\section{Gyrotropic dielectric tensor and its Faraday and Voigt eigenmodes}

\subsection{Statement}

A homogeneous cubic crystal of class $T_d$ carries a magnetization $\mathbf M$ along its cubic axis $z$. At angular frequency $\omega$, with fields written as the real part of complex amplitudes times $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$, its relative dielectric tensor is
\begin{equation}
\varepsilon=\begin{pmatrix}\varepsilon_{xx}&\varepsilon_{xy}&0\\-\varepsilon_{xy}&\varepsilon_{xx}&0\\0&0&\varepsilon_{zz}\end{pmatrix},
\label{eq:tensor}
\end{equation}
where $\varepsilon_{xy}$ is odd in $M$, and $\varepsilon_{xx}$ and $\varepsilon_{zz}$ are even in $M$.

\textbf{Faraday geometry} (propagation along $\mathbf M$). The eigenmodes are circular, with amplitudes $\mathbf e_\pm=(1,\pm i,0)$ and refractive indices
\begin{equation}
n_\pm^2=\varepsilon_{xx}\pm i\,\varepsilon_{xy}.
\label{eq:faraday}
\end{equation}
After a path $L$ at vacuum wavelength $\lambda_0$, the major axis of an initially linear polarization has turned by
\begin{equation}
\theta=-\frac{\pi L}{\lambda_0}\,\mathrm{Re}(n_+-n_-),
\label{eq:theta}
\end{equation}
counted positive from $x$ towards $y$.

\textbf{Voigt geometry} (propagation across $\mathbf M$). The mode with $\mathbf E\parallel\mathbf M$ and the mode with $\mathbf E\perp\mathbf M$ have
\begin{equation}
n_\parallel^2=\varepsilon_{zz},\qquad n_\perp^2=\varepsilon_{xx}+\frac{\varepsilon_{xy}^2}{\varepsilon_{xx}}.
\label{eq:voigt}
\end{equation}

\subsection{Premises and conventions}

\begin{enumerate}
\item SI units are used. The response is linear and local, $D_i=\varepsilon_0\varepsilon_{ij}E_j$, and $\mathbf B=\mu_0\mathbf H$ holds for the optical fields. All induced currents are included in $\mathbf D$.
\item The static field that accompanies $\mathbf M$ is also along $z$. The symbol $M\to-M$ means that both are reversed.
\item The unperturbed state is one of thermal equilibrium, so that Onsager's relation holds for the electric response:
\begin{equation}
\varepsilon_{ij}(\omega,M)=\varepsilon_{ji}(\omega,-M).
\label{eq:onsager}
\end{equation}
\item $\varepsilon_{xx}$, $\varepsilon_{zz}$ and all the $n^2$ in question are nonzero. Of the two roots of $n^2$, $n$ denotes the one with $\mathrm{Im}\,n>0$, or the positive one if $n^2$ is real and positive.
\item Polarizations are compared inside the medium, between two planes a distance $L$ apart, for a single forward passage.
\end{enumerate}

\subsection{Proof: form of the tensor}

The class $T_d$ contains the fourfold rotoreflection about $z$. On polar vectors it acts as
\begin{equation}
S=\begin{pmatrix}0&-1&0\\1&0&0\\0&0&-1\end{pmatrix},\qquad \det S=-1.
\end{equation}
The magnetization and the static magnetic field are axial vectors and transform with $(\det S)\,S$. Since $S\hat{\mathbf z}=-\hat{\mathbf z}$, both remain unchanged. The operation is therefore a symmetry of the magnetized crystal too, and $S\varepsilon S^{T}=\varepsilon$. Written out by components, this condition reads
\begin{equation}
\varepsilon_{xx}=\varepsilon_{yy},\quad
\varepsilon_{xy}=-\varepsilon_{yx},\quad
\varepsilon_{xz}=\varepsilon_{yz}=-\varepsilon_{xz},\quad
\varepsilon_{zx}=\varepsilon_{zy}=-\varepsilon_{zx}.
\end{equation}
The last two chains force the four components that mix $z$ with $x$ or $y$ to vanish. This gives Eq.~\eqref{eq:tensor}.

The antisymmetry thus comes from the crystal symmetry, and the parity in $M$ comes from Onsager's relation. Combining the two,
\begin{equation}
\varepsilon_{xy}(-M)=\varepsilon_{yx}(M)=-\varepsilon_{xy}(M).
\end{equation}
For $i=j$, Eq.~\eqref{eq:onsager} states that the diagonal components are even in $M$.

\textbf{Transparent medium.} The mean power absorbed per volume is
\begin{equation}
\tfrac12\mathrm{Re}\left[\mathbf E^{*}\cdot(-i\omega\mathbf D)\right]
=\tfrac12\omega\varepsilon_0\,\mathrm{Im}\left(\mathbf E^{*}\cdot\varepsilon\mathbf E\right).
\end{equation}
If it vanishes for every $\mathbf E$, the tensor is Hermitian. Then $\varepsilon_{xx}$ and $\varepsilon_{zz}$ are real, and $\varepsilon_{xy}^{*}=\varepsilon_{yx}=-\varepsilon_{xy}$ makes $\varepsilon_{xy}$ imaginary. With a real number $g$,
\begin{equation}
\varepsilon_{xy}=-ig,\qquad n_\pm^2=\varepsilon_{xx}\pm g,\qquad n_\perp^2=\varepsilon_{xx}-\frac{g^2}{\varepsilon_{xx}},
\label{eq:lossless}
\end{equation}
once Eqs.~\eqref{eq:faraday} and \eqref{eq:voigt} are proved.

\subsection{Proof: equation for the eigenmodes}

For a plane wave, Maxwell's curl equations are $\mathbf k\times\mathbf E=\omega\mathbf B$ and $\mathbf k\times\mathbf H=-\omega\mathbf D$. Taking the cross product of the first with $\mathbf k$ and inserting the second gives
\begin{equation}
\mathbf k\times(\mathbf k\times\mathbf E)=-\frac{\omega^2}{c^2}\,\varepsilon\mathbf E .
\end{equation}
Let $\mathbf k=(\omega/c)\,n\,\mathbf s$ with a real unit vector $\mathbf s$. Since $\mathbf s\times(\mathbf s\times\mathbf E)=\mathbf s(\mathbf s\cdot\mathbf E)-\mathbf E$,
\begin{equation}
n^2\left[\mathbf E-\mathbf s(\mathbf s\cdot\mathbf E)\right]=\varepsilon\mathbf E .
\label{eq:mode}
\end{equation}

\subsection{Proof: Faraday modes and rotation}

Set $\mathbf s=\hat{\mathbf z}$. The $z$ component of Eq.~\eqref{eq:mode} is $0=\varepsilon_{zz}E_z$, so $E_z=0$. The other two components are
\begin{equation}
n^2E_x=\varepsilon_{xx}E_x+\varepsilon_{xy}E_y,\qquad
n^2E_y=-\varepsilon_{xy}E_x+\varepsilon_{xx}E_y .
\end{equation}
A nonzero solution requires $(n^2-\varepsilon_{xx})^2+\varepsilon_{xy}^2=0$, whose roots are those of Eq.~\eqref{eq:faraday}. Inserting $n_\pm^2$ in the first equation gives $E_y=\pm iE_x$ for $\varepsilon_{xy}\neq0$, which is the amplitude $\mathbf e_\pm$. At a fixed point the real field of $\mathbf e_+$ is $(\cos\omega t,\sin\omega t,0)$. It turns from $x$ towards $y$, and the field of $\mathbf e_-$ turns the opposite way.

Let the field at $z=0$ be $\hat{\mathbf x}=\frac12(\mathbf e_++\mathbf e_-)$. Each mode acquires its own phase $\varphi_\pm=2\pi n_\pm L/\lambda_0$. With
\begin{equation}
\bar\varphi=\frac{\varphi_++\varphi_-}{2},\qquad
\delta=\frac{\varphi_+-\varphi_-}{2}=\frac{\pi L}{\lambda_0}(n_+-n_-),
\end{equation}
the field at $z=L$ is
\begin{equation}
\begin{aligned}
E_x&=\tfrac12\left(e^{i\varphi_+}+e^{i\varphi_-}\right)=e^{i\bar\varphi}\cos\delta,\\
E_y&=\tfrac i2\left(e^{i\varphi_+}-e^{i\varphi_-}\right)=-e^{i\bar\varphi}\sin\delta .
\end{aligned}
\label{eq:out}
\end{equation}
For real $\delta$ this is a linear polarization at the angle $-\delta$.

For complex $\delta=\delta'+i\delta''$ the addition theorems give
\begin{equation}
\begin{pmatrix}\cos\delta\\-\sin\delta\end{pmatrix}
=\begin{pmatrix}\cos\delta'&\sin\delta'\\-\sin\delta'&\cos\delta'\end{pmatrix}
\begin{pmatrix}\cosh\delta''\\-i\sinh\delta''\end{pmatrix}.
\label{eq:ellipse}
\end{equation}
The right-hand vector is an ellipse with semi-axes $\cosh\delta''$ along $x$ and $|\sinh\delta''|$ along $y$. The first is the larger, because $\cosh^2\delta''-\sinh^2\delta''=1$. The matrix turns this ellipse by $-\delta'$. The major axis therefore lies at $\theta=-\delta'$, which is Eq.~\eqref{eq:theta}, and the ratio of minor to major axis is $\tanh|\delta''|$.

\textbf{Return passage.} Equation~\eqref{eq:mode} is unchanged by $\mathbf s\to-\mathbf s$. A wave travelling along $-z$ has the same vectors $\mathbf e_\pm$ with the same indices, and its polarization turns by the same $\theta$ in the fixed $x,y$ frame. If a mirror multiplies both transverse components by one common factor, the rotation after the return passage is $2\theta$.

\subsection{Proof: Voigt modes}

The block of Eq.~\eqref{eq:tensor} in the $xy$ plane is a combination of the unit matrix and the antisymmetric matrix. Both commute with rotations about $z$, so all propagation directions across $\mathbf M$ are equivalent. Set $\mathbf s=\hat{\mathbf x}$. Equation~\eqref{eq:mode} becomes
\begin{equation}
\begin{aligned}
0&=\varepsilon_{xx}E_x+\varepsilon_{xy}E_y,\\
n^2E_y&=-\varepsilon_{xy}E_x+\varepsilon_{xx}E_y,\\
n^2E_z&=\varepsilon_{zz}E_z .
\end{aligned}
\end{equation}
The third line is decoupled and yields the mode $\mathbf E\parallel\hat{\mathbf z}$ with $n_\parallel^2=\varepsilon_{zz}$. The first line gives the longitudinal component of the other mode,
\begin{equation}
E_x=-\frac{\varepsilon_{xy}}{\varepsilon_{xx}}\,E_y .
\end{equation}
Inserted in the second line, it yields $n_\perp^2=\varepsilon_{xx}+\varepsilon_{xy}^2/\varepsilon_{xx}$. This completes the proof of Eq.~\eqref{eq:voigt}. The first line also states that $D_x=0$: the displacement is transverse although the electric field is not.

The transverse index is fixed by the two circular ones. Equation~\eqref{eq:faraday} gives $n_+^2n_-^2=\varepsilon_{xx}^2+\varepsilon_{xy}^2$ and $n_+^2+n_-^2=2\varepsilon_{xx}$, hence
\begin{equation}
n_\perp^2=\frac{2n_+^2n_-^2}{n_+^2+n_-^2}.
\end{equation}

Over a path $L$ the phase of the parallel mode exceeds that of the perpendicular mode by
\begin{equation}
\Gamma=\frac{2\pi L}{\lambda_0}\,\mathrm{Re}(n_\parallel-n_\perp).
\label{eq:gamma}
\end{equation}

\subsection{Orders in the magnetization}

Subtracting the two squares in Eq.~\eqref{eq:faraday}, and likewise those in Eq.~\eqref{eq:voigt}, gives
\begin{equation}
n_+-n_-=\frac{2i\varepsilon_{xy}}{n_++n_-},\qquad
n_\parallel-n_\perp=\frac{\varepsilon_{zz}-\varepsilon_{xx}-\varepsilon_{xy}^2/\varepsilon_{xx}}{n_\parallel+n_\perp}.
\label{eq:differences}
\end{equation}
The denominators are nonzero by the choice of roots. Assume that the tensor components have power series in $M$ about $M=0$, where the permittivity is $n_0^2\neq0$. Being odd, $\varepsilon_{xy}=\kappa M+O(M^3)$ with a constant $\kappa$. At $M=0$ the threefold axes of $T_d$ make $\varepsilon_{zz}=\varepsilon_{xx}$, and since both are even, their difference is $O(M^2)$. Moreover, with $q=i\varepsilon_{xy}/\varepsilon_{xx}$,
\begin{equation}
\sqrt{1+q}-\sqrt{1-q}=q+\tfrac18q^3+O(q^5).
\end{equation}
Multiplication by $\sqrt{\varepsilon_{xx}}$ gives $n_+-n_-=i\varepsilon_{xy}/\sqrt{\varepsilon_{xx}}+O(M^3)$. Therefore
\begin{equation}
\theta=-\frac{\pi L}{\lambda_0}\,\mathrm{Re}\!\left(\frac{i\kappa}{n_0}\right)M+O(M^3),\qquad \Gamma=O(M^2).
\end{equation}
Reversing $M$ exchanges $n_+$ and $n_-$ and reverses $\theta$; it leaves $\Gamma$ unchanged. Both parts of the numerator for $n_\parallel-n_\perp$ are of second order, so the difference $\varepsilon_{zz}-\varepsilon_{xx}$ has to be kept along with $\varepsilon_{xy}^2/\varepsilon_{xx}$.

\subsection{Illustration: a model of Cd$_{1-x}$Mn$_x$Te near the band edge}

\textbf{Model.} Take an unstrained layer with $x=$ 0.1, thickness $L=$ 5000 nm and photon energy $E=$ 1.7 eV. The material parameters below are assumed, and the results are those of the model. The valence states are full and the conduction states empty. Undamped lines connect the valence states of angular momentum $3/2$ and projection $m$ to $s$-like conduction states of spin projection $s$. Without magnetization all lines lie at the assumed energy $E_0=$ 1.8 eV.

Each Mn ion has an assumed mean spin of magnitude $\sigma=$ 0.5. With assumed exchange energies $J_c=$ 200 meV and $J_v=$ 800 meV, let
\begin{equation}
a_c=xJ_c\sigma,\qquad a_v=xJ_v\sigma .
\end{equation}
For $\mathbf M$ along $+z$, the exchange energy is taken as $+a_cs$ in the conduction band and as $-a_v$ times the spin projection in the valence band. Restricted to angular momentum $3/2$, the spin projection is $m/3$. A transition $m\to s$ then has the energy $E_0+a_cs+a_vm/3$.

\textbf{Line strengths.} The valence states are combinations of $p$ orbitals and spin, and the dipole operator conserves spin. The amplitude $\mathbf e_+$ drives transitions that raise the projection by 1, $\mathbf e_-$ those that lower it by 1, and a field along $z$ those that conserve it. The squared Clebsch--Gordan coefficients are $1$ and $1/3$ for each circular mode and $2/3$ and $2/3$ for the field along $z$. Divided by their common sum $4/3$, they give the following shares.

\begin{center}
\begin{tabular}{llll}
Field & Transition $m\to s$ & Share & Energy minus $E_0$\\
\hline
$\mathbf e_+$ & $-3/2\to-1/2$ & $3/4$ & $-(a_c+a_v)/2$\\
$\mathbf e_+$ & $-1/2\to+1/2$ & $1/4$ & $+a_c/2-a_v/6$\\
$\mathbf e_-$ & $+3/2\to+1/2$ & $3/4$ & $+(a_c+a_v)/2$\\
$\mathbf e_-$ & $+1/2\to-1/2$ & $1/4$ & $-a_c/2+a_v/6$\\
$\hat{\mathbf z}$ & $\pm1/2\to\pm1/2$ & $1/2$ each & $\pm(a_c/2+a_v/6)$
\end{tabular}
\end{center}

The model keeps the resonant term of each line and puts the rest of the response in an assumed constant $\varepsilon_b=$ 8. With an assumed strength $A=$ 20 meV,
\begin{equation}
\begin{aligned}
\varepsilon_\pm&=\varepsilon_b+\frac{3A/4}{E_0\mp(a_c+a_v)/2-E}+\frac{A/4}{E_0\pm(a_c/2-a_v/6)-E},\\
\varepsilon_{zz}&=\varepsilon_b+\frac{A/2}{E_0+d-E}+\frac{A/2}{E_0-d-E},\qquad d=\frac{a_c}{2}+\frac{a_v}{6}.
\end{aligned}
\end{equation}
Here $\varepsilon_\pm=n_\pm^2$, so that $\varepsilon_{xx}=(\varepsilon_++\varepsilon_-)/2$ and $g=(\varepsilon_+-\varepsilon_-)/2$ in Eq.~\eqref{eq:lossless}.

\textbf{Tensor.} The exchange parameters are $a_c=$ 10 meV and $a_v=$ 40 meV. The lowest line lies 75 meV above the photon energy, and the model medium is transparent. The tensor components are $\varepsilon_{xx}=$ 8.2100, $\varepsilon_{zz}=$ 8.2028 and $\varepsilon_{xy}=-ig$ with $g=$ 0.0408.

\textbf{Along $\mathbf M$.} The indices are $n_+=$ 2.8724 and $n_-=$ 2.8582. The vacuum wavelength is $\lambda_0=hc/E=$ 729 nm, and Eq.~\eqref{eq:theta} gives
\begin{equation}
\theta=-17.6^\circ .
\end{equation}
The negative sign means a turn from $y$ towards $x$. Reversing $\mathbf M$ reverses it.

\textbf{Across $\mathbf M$.} The indices are $n_\parallel=$ 2.8640 and $n_\perp=$ 2.8653, and Eq.~\eqref{eq:gamma} gives
\begin{equation}
\Gamma=-3.0^\circ .
\end{equation}
In this model $\varepsilon_{xx}-\varepsilon_{zz}$ exceeds $g^2/\varepsilon_{xx}$, which makes $n_\parallel<n_\perp$. Setting $\varepsilon_{zz}=\varepsilon_{xx}$ would give $n_\parallel>n_\perp$ and hence the wrong sign of $\Gamma$.

The plot below shows $\theta$ and $\Gamma$ in this model against the mean Mn spin $\sigma$, with negative values standing for reversed $\mathbf M$, at fixed $x=$ 0.1, $L=$ 5000 nm and $E=$ 1.7 eV. The rotation $\theta$ follows a nearly straight line through the origin and changes sign with $\mathbf M$. The phase difference $\Gamma$ starts quadratically and is the same for both directions of $\mathbf M$.

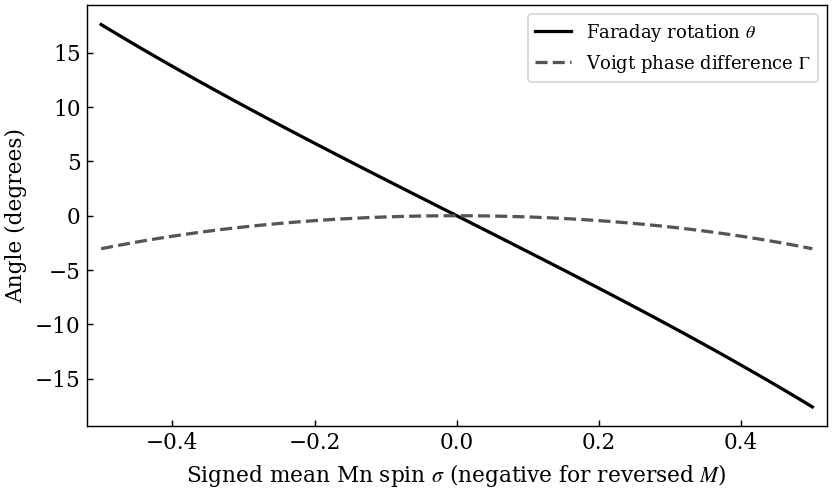

